# Decay constant against gap in an alternating B–N chain

## Model and dimensions

I take an infinite chain of cell length $a$ with one B and one N site per cell, each carrying one orbital of an orthonormal set. The on-site energies are $+\Delta$ on B and $-\Delta$ on N, with $\Delta\ge0$, so the on-site difference is $2\Delta$. The hopping element is $-t_1$ within a cell and $-t_2$ between B of cell $n$ and N of cell $n-1$, with $t_1\ge t_2>0$. The electrons are independent, the temperature is zero, and two electrons per cell fill the lower band.

For amplitudes proportional to $e^{in\theta}$, with $\theta=ka$, the Hamiltonian in the basis (B, N) is

$$H(\theta)=\begin{pmatrix}\Delta&-f(\theta)\\-f(-\theta)&-\Delta\end{pmatrix},\qquad f(\theta)=t_1+t_2e^{-i\theta}.$$

The bands are $\pm E(\theta)$, with $E>0$ for real $\theta$ and

$$E^2=\Delta^2+t_1^2+t_2^2+2t_1t_2\cos\theta .$$

The gap lies at $\theta=\pi$, and I take it to be nonzero:

$$E_g=2\sqrt{\Delta^2+(t_1-t_2)^2}.$$

I want the constant $\kappa$ in an amplitude decay $e^{-\kappa|x|}$. The model has three energies and one length, so the dimensionless constant $\sigma=\kappa a$ is a function of two energy ratios.

## The branch point

Continued to complex $\theta$, $E^2$ vanishes at $\theta=\pi\pm i\sigma$, modulo $2\pi$, where

$$\cosh\sigma=\frac{\Delta^2+t_1^2+t_2^2}{2t_1t_2}.$$

These zeros are simple, so a circuit around one turns $E$ into $-E$: it is a branch point joining the valence and conduction bands. The next section shows that this $\sigma$ is the decay constant. Using $\cosh\sigma-1=2\sinh^2(\sigma/2)$, I get

$$\boxed{\kappa a=2\,\operatorname{arsinh}g},\qquad g=\frac{E_g}{4t},\qquad t=\sqrt{t_1t_2}.\tag{1}$$

The two ratios allowed by dimensional analysis have merged into the single ratio $g$. With $\lambda=e^{-\sigma}$ and $z=e^{i\theta}$, the dispersion factorises:

$$E^2=\frac{t^2}{\lambda}(1+\lambda z)(1+\lambda/z).\tag{2}$$

## From the branch point to the decay

### Density matrix

The density matrix per spin is the valence projector $\tfrac12(1-H/E)$. Its elements between cell $n$ and cell $0$ are

$$\rho_{BB}(n)=\tfrac12\delta_{n0}-\tfrac12\Delta I_n,\qquad \rho_{BN}(n)=\tfrac12(t_1I_n+t_2I_{n-1}),$$

$$I_n=I_{-n}=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{\cos n\theta}{E(\theta)}\,d\theta ,$$

and $\rho_{NN}$ follows from $\rho_{BB}$ by reversing the sign of $\Delta$. I expand the inverse square root of each factor in (2) binomially, with $c_j=4^{-j}\binom{2j}{j}$, and collect the power $z^n$. For $n\ge0$,

$$I_n=\frac{(-1)^n\lambda^{n+1/2}}{t}\sum_{j=0}^{\infty}c_jc_{j+n}\lambda^{2j}.$$

For large $n$, $c_n=(\pi n)^{-1/2}[1-1/(8n)+\dots]$ and $c_{n+j}/c_n=1-j/(2n)+\dots$. The two sums needed are $\sum c_j\lambda^{2j}=(1-\lambda^2)^{-1/2}$ and $\sum jc_j\lambda^{2j}=\tfrac12\lambda^2(1-\lambda^2)^{-3/2}$. They give

$$I_n=\frac{(-1)^ne^{-n\sigma}}{t\sqrt{2\pi n\sinh\sigma}}\left[1-\frac{\coth\sigma}{8n}+O(n^{-2})\right].\tag{3}$$

The correction is small for $n\gg\coth\sigma$. For $\Delta>0$ the same-sublattice elements therefore fall as $n^{-1/2}e^{-n\sigma}$. The element $\rho_{BN}(-n)$ approaches $\tfrac12(t_1-\lambda t_2)I_n$, whose coefficient is positive, so the density matrix has decay constant $\kappa$ at $\Delta=0$ as well.

### Wannier function

I choose the phase of the valence eigenvector as

$$(u_B,u_N)=\frac{(f,\;E+\Delta)}{\sqrt{2E(E+\Delta)}},$$

and define the Wannier amplitudes by $w_\alpha(n)=(2\pi)^{-1}\int_{-\pi}^{\pi} e^{in\theta}u_\alpha\,d\theta$. In the strip $|\operatorname{Im}\theta|<\sigma$ both brackets in (2) have positive real part. Hence $\operatorname{Re}E>0$, the denominator has no zero, and the eigenvector is analytic in the strip.

Near $z=-1/\lambda$ I have $E\simeq E_*(1+\lambda z)^{1/2}$, with $E_*=t\sqrt{2\sinh\sigma}$. For $\Delta>0$, $u_N=\sqrt{\Delta/2E}\,[1+E/(2\Delta)+\dots]$. By Darboux's theorem, a term $(1+\lambda z)^{-s}$ at the nearest singularity contributes $(-\lambda)^nn^{s-1}/\Gamma(s)$ to the coefficient of $z^n$ at large $n$. Thus

$$w_N(n)=(-1)^ne^{-n\sigma}\sqrt{\frac{\Delta}{2E_*}}\left[\frac{n^{-3/4}}{\Gamma(1/4)}+\frac{E_*}{2\Delta}\frac{n^{-5/4}}{\Gamma(-1/4)}+O(n^{-7/4})\right].$$

The exponent is that of the density matrix, while the power is different. The first term dominates the second for $n\gg(E_*/\Delta)^2$.

No other choice of phase gives a larger exponent. Since $\rho_{\alpha\beta}(n)=\sum_l w_\alpha(n-l)\,w_\beta^*(-l)$, a Wannier function bounded by a multiple of $e^{-\sigma'|n|}$ bounds $\rho$ by a multiple of $(1+|n|)e^{-\sigma'|n|}$. With (3), this requires $\sigma'\le\sigma$.

## Small and large gap

For $g<1$ the power series of (1) gives

$$\kappa a=2g-\frac{g^3}{3}+O(g^5),\qquad \kappa\simeq\frac{E_g}{2\hbar v},\tag{4}$$

where $v=ta/\hbar$ is the band velocity of the gapless chain. At fixed $t$ the decay constant is linear in the gap.

To express this through the band-edge mass $m^*$, I put $\theta=\pi+\phi$, so that $E^2=E_g^2/4+4t^2\sin^2(\phi/2)$. The curvature at $\phi=0$ gives $m^*=\hbar^2E_g/(2t^2a^2)$, and the leading term of (4) becomes $\kappa\simeq\sqrt{m^*E_g/2}/\hbar$. The linear law and this square-root law are the same relation, with $t$ held fixed in one and $m^*$ in the other.

For $g>1$ I expand $\operatorname{arsinh}g=\ln(g+\sqrt{1+g^2})$ in $1/g$:

$$\kappa a=2\ln 2g+\frac1{2g^2}+O(g^{-4}).\tag{5}$$

At fixed hopping the growth is now logarithmic. For $t_1=t_2$ the attenuation per cell tends to $\lambda\simeq(t/\Delta)^2$, one factor $t/\Delta$ for each bond.

The leading forms bracket the result, $2\ln2g<\kappa a<2g$. The excess of the upper one rises with $g$ and the deficit of the lower one falls, so they are equal at one point, which I take as the crossover:

$$g_c+\ln2g_c=2\operatorname{arsinh}g_c .$$

The root is $g_c$ = 1.12, corresponding to $E_g/t$ = 4.49. There each leading form is off by 16 per cent.

The bracket $2\ln2g<\kappa a<2g$ is drawn against $g$, with the full result (1) running between the leading forms of (4) and (5). The decay constant follows the straight line at small gap and bends over to the logarithm at large gap. At the marked crossover, $g_c$ = 1.12, it has the value $\kappa a$ = 1.93 and lies midway between the two.

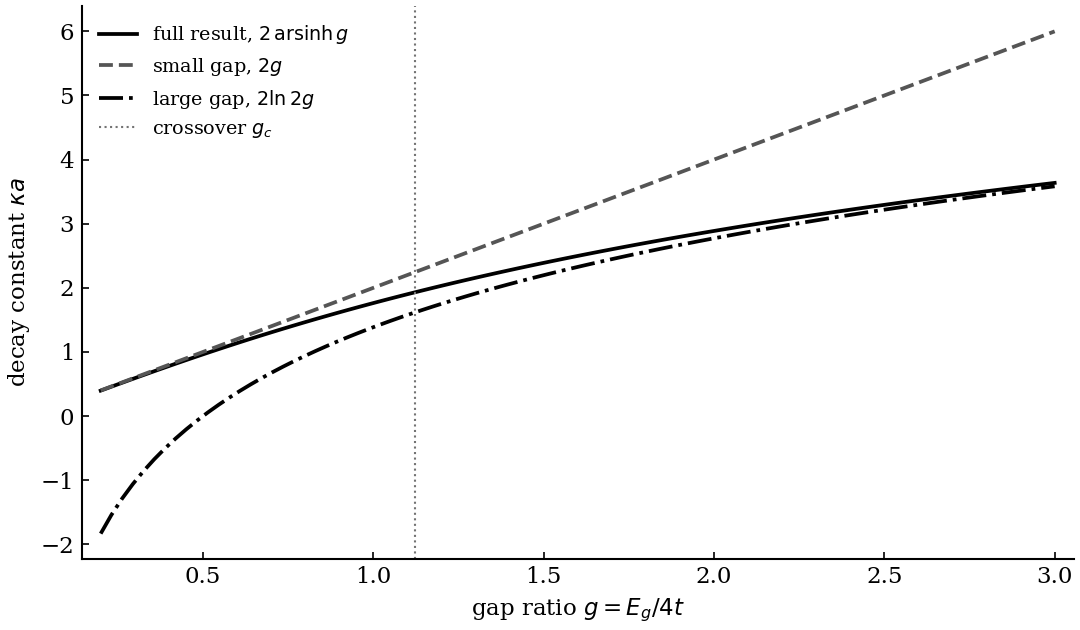

## Short and long distance at small gap

I set $t_1=t_2$ and place each N site midway between its B neighbours, so that $\rho_{BN}(n)$ spans the distance $r=(n-\tfrac12)a$ for $n\ge1$. For $\sigma\to0$ at fixed $n\sigma$, $E\to t\sqrt{\sigma^2+\phi^2}$ and $I_n\to(-1)^nK_0(n\sigma)/(\pi t)$, where $K_\nu$ is the modified Bessel function. The alternating sign turns $I_n+I_{n-1}$ into a derivative, and $K_0'=-K_1$ gives

$$|\rho_{BN}|\simeq\frac{a}{2\pi r}\,\zeta K_1(\zeta),\qquad \zeta=\kappa r .$$

With Euler's constant $\gamma$, the two regimes are

$$\zeta K_1(\zeta)\simeq\begin{cases}1+\tfrac12\zeta^2\left[\ln(\zeta/2)+\gamma-\tfrac12\right],&\zeta\ll1,\\ \sqrt{\pi\zeta/2}\;e^{-\zeta}\left[1+3/(8\zeta)\right],&\zeta\gg1.\end{cases}$$

Well inside the decay length, $|\rho_{BN}|$ follows the gap-independent law $a/(2\pi r)$. It has dropped to half of that value at $\kappa r$ = 1.26, which marks the crossover to exponential decay.

## On-site difference against dimerisation

I write $t_{1,2}=t_0(1\pm\delta)$ with $0\le\delta<1$, and $g_0=\Delta/(2t_0)$. Then $g^2=(g_0^2+\delta^2)/(1-\delta^2)$. Each source of the gap, acting alone, gives

$$\sigma_\Delta=2\operatorname{arsinh}g_0\quad(\delta=0),\qquad \sigma_\delta=2\operatorname{artanh}\delta=\ln\frac{t_1}{t_2}\quad(\Delta=0).$$

Because $1+g^2=(1+g_0^2)/(1-\delta^2)$, they combine as

$$\cosh\frac\sigma2=\cosh\frac{\sigma_\Delta}2\,\cosh\frac{\sigma_\delta}2 .\tag{6}$$

Expanding (6) in each small quantity gives four regimes.

| Regime | Leading form with first correction |
|---|---|
| $\sigma_\Delta,\sigma_\delta\ll1$ | $\sigma^2\simeq\sigma_\Delta^2+\sigma_\delta^2+\sigma_\Delta^2\sigma_\delta^2/12$ |
| $\delta\ll\tanh(\sigma_\Delta/2)$ | $\sigma\simeq\sigma_\Delta+\delta^2\coth(\sigma_\Delta/2)$ |
| $g_0\ll\delta$ | $\sigma\simeq\ln(t_1/t_2)+g_0^2/\delta$ |
| $t_2\ll t_1$ | $\sigma\simeq\ln[(1+g_0^2)t_1/t_2]+2(t_2/t_1)\,g_0^2/(1+g_0^2)$ |

The second and third rows show that the weaker source enters at second order. The two contribute equally when $\sigma_\Delta=\sigma_\delta$, that is, at

$$\delta_c=\frac{g_0}{\sqrt{1+g_0^2}}.$$

## Nearly free electrons and deep wells

To follow the limits at fixed particle mass $m$ instead of fixed hopping, I use a second model, a row of attractive delta wells:

$$V(x)=-\frac{\hbar^2\beta}{m}\sum_n\delta(x-na),\qquad\beta>0 .$$

One well alone binds a state at $E_0=-\hbar^2\beta^2/(2m)$. The single dimensionless parameter is $p=\beta a$. At energy $\hbar^2y^2/(2ma^2)$, matching the wave function across one cell gives the Kronig–Penney relation

$$\cos ka=D=\cos y-p\,\frac{\sin y}{y}.$$

For the lowest band of this one-dimensional, inversion-symmetric potential, Kohn's theorem identifies the decay constant with the imaginary part of the branch point in the first gap. The energy as a function of $k$ branches where $D$ is stationary with respect to energy, so $\cosh\kappa a=-D_{\min}$, with the minimum taken in that gap.

**Weak wells, $p\ll1$.** With $y=\pi+\eta$ and $\eta$ of order $p$,

$$D=-1+\frac{p\eta}{\pi}+\frac{\eta^2}{2}\left(1-\frac{2p}{\pi^2}\right)+O(p^4).$$

The band edges, where $D=-1$, lie at $\eta=0$ and $\eta\simeq-(2p/\pi)(1+2p/\pi^2)$. The minimum is $D_{\min}\simeq-1-p^2/(2\pi^2)-p^3/\pi^4$. Therefore

$$E_g\simeq\frac{2\hbar^2p}{ma^2}\left(1+\frac p{\pi^2}\right),\qquad\kappa a\simeq\frac p\pi\left(1+\frac p{\pi^2}\right).$$

The first corrections cancel in the ratio. With $G=2\pi/a$,

$$\kappa=\frac{mE_g}{\hbar^2G}\left[1+O(p^2)\right].$$

This is the leading term of (4) with the zone-boundary velocity $v=\hbar G/(2m)$.

**Deep wells, $p\gg1$.** For negative energy I put $y=iu$. Up to terms of order $e^{-u}$, $D=\tfrac12e^u(1-p/u)$. It is stationary where $u^2-pu+p=0$, and the root near $p$ is $u=p-1-1/p+O(p^{-2})$. There $2|D|=e^up/u^2$, and $\kappa a\simeq\ln2|D|$ gives

$$\kappa a=p-\ln p-1+\frac1p+O(p^{-2}),$$

$$\kappa\simeq\frac{\sqrt{2m|E_0|}}{\hbar}\left[1-\frac{1+\ln p}{p}\right].$$

The decay constant approaches that of the isolated bound state from below. At $p$ = 30, the minimum of the full $D$ gives $\kappa/\beta$ = 0.854. The gap extends from $u\simeq p$ to $y=\pi$, so $E_g\simeq|E_0|(1+\pi^2/p^2)$ and $\kappa$ grows as $\sqrt{E_g}$ at fixed $m$.

**Crossover.** Near zero energy, $D=1-p+(p/6-1/2)y^2+\dots$. The branch point thus passes from positive to negative energy at $p=3$, where $\cosh\kappa a=2$ and $\kappa a$ = 1.32.

## Numbers for the B–N model

I assume $a$ = 0.25 nm, $t_0$ = 2.5 eV and $\Delta$ = 2 eV, at first with $\delta=0$. All the following values belong to this model.

The gap is 4 eV and $g$ = 0.400, below the crossover $g_c$. Equation (1) gives $\kappa a$ = 0.7801, a decay length $1/\kappa$ of 0.320 nm and an attenuation per cell $\lambda$ = 0.458. The linear term of (4) is too large by 2.6 per cent, and the cubic term brings the estimate to 0.7787.

At five cells, quadrature gives $\rho_{BB}(5)$ = 0.00150. The leading term of (3) gives 0.00156, and including the $1/n$ correction gives 0.00150.

An assumed dimerisation $\delta$ = 0.1 lies below $\delta_c$ = 0.371. It raises the gap to 4.12 eV and $\kappa a$ to 0.8067, against 0.8070 from the weak-dimerisation expansion.

To turn $\kappa$ into a truncation radius, I return to $\delta=0$ and ask where the leading envelope $|\rho_{BB}|=An^{-1/2}e^{-n\sigma}$ falls to a threshold $\varepsilon$. Here $A=\Delta/(2t\sqrt{2\pi\sinh\sigma})$. Squaring gives $ne^{2n\sigma}=A^2/\varepsilon^2$, so with the principal branch $W$ of the Lambert function the radius is

$$x_\varepsilon=\frac{1}{2\kappa}\,W\!\left(\frac{2\sigma A^2}{\varepsilon^2}\right).$$

I choose $\varepsilon$ = 10⁻⁶ and scan assumed values of $\Delta$ at fixed $t_0$ and $a$. The two-term estimate uses (4) in the first four rows and (5) in the last.

| $\Delta$ (eV) | $E_g$ (eV) | $g$ | $\kappa a$ | Two-term estimate | $1/\kappa$ (nm) | $x_\varepsilon$ (nm) |
|---|---|---|---|---|---|---|
| 0.25 | 0.500 | 0.0500 | 0.09996 | 0.09996 | 2.50 | 22.0 |
| 1 | 2 | 0.200 | 0.3974 | 0.3973 | 0.629 | 6.36 |
| 2 | 4 | 0.400 | 0.7801 | 0.7787 | 0.320 | 3.44 |
| 4 | 8 | 0.800 | 1.465 | 1.429 | 0.171 | 1.93 |
| 10 | 20 | 2 | 2.887 | 2.898 | 0.0866 | 1.02 |

Doubling $t_0$ in the middle row leaves the gap at 4 eV but lengthens $1/\kappa$ from 0.320 nm to 0.629 nm. The range of the occupied orbitals, measured in cells, is set by the ratio of gap to hopping.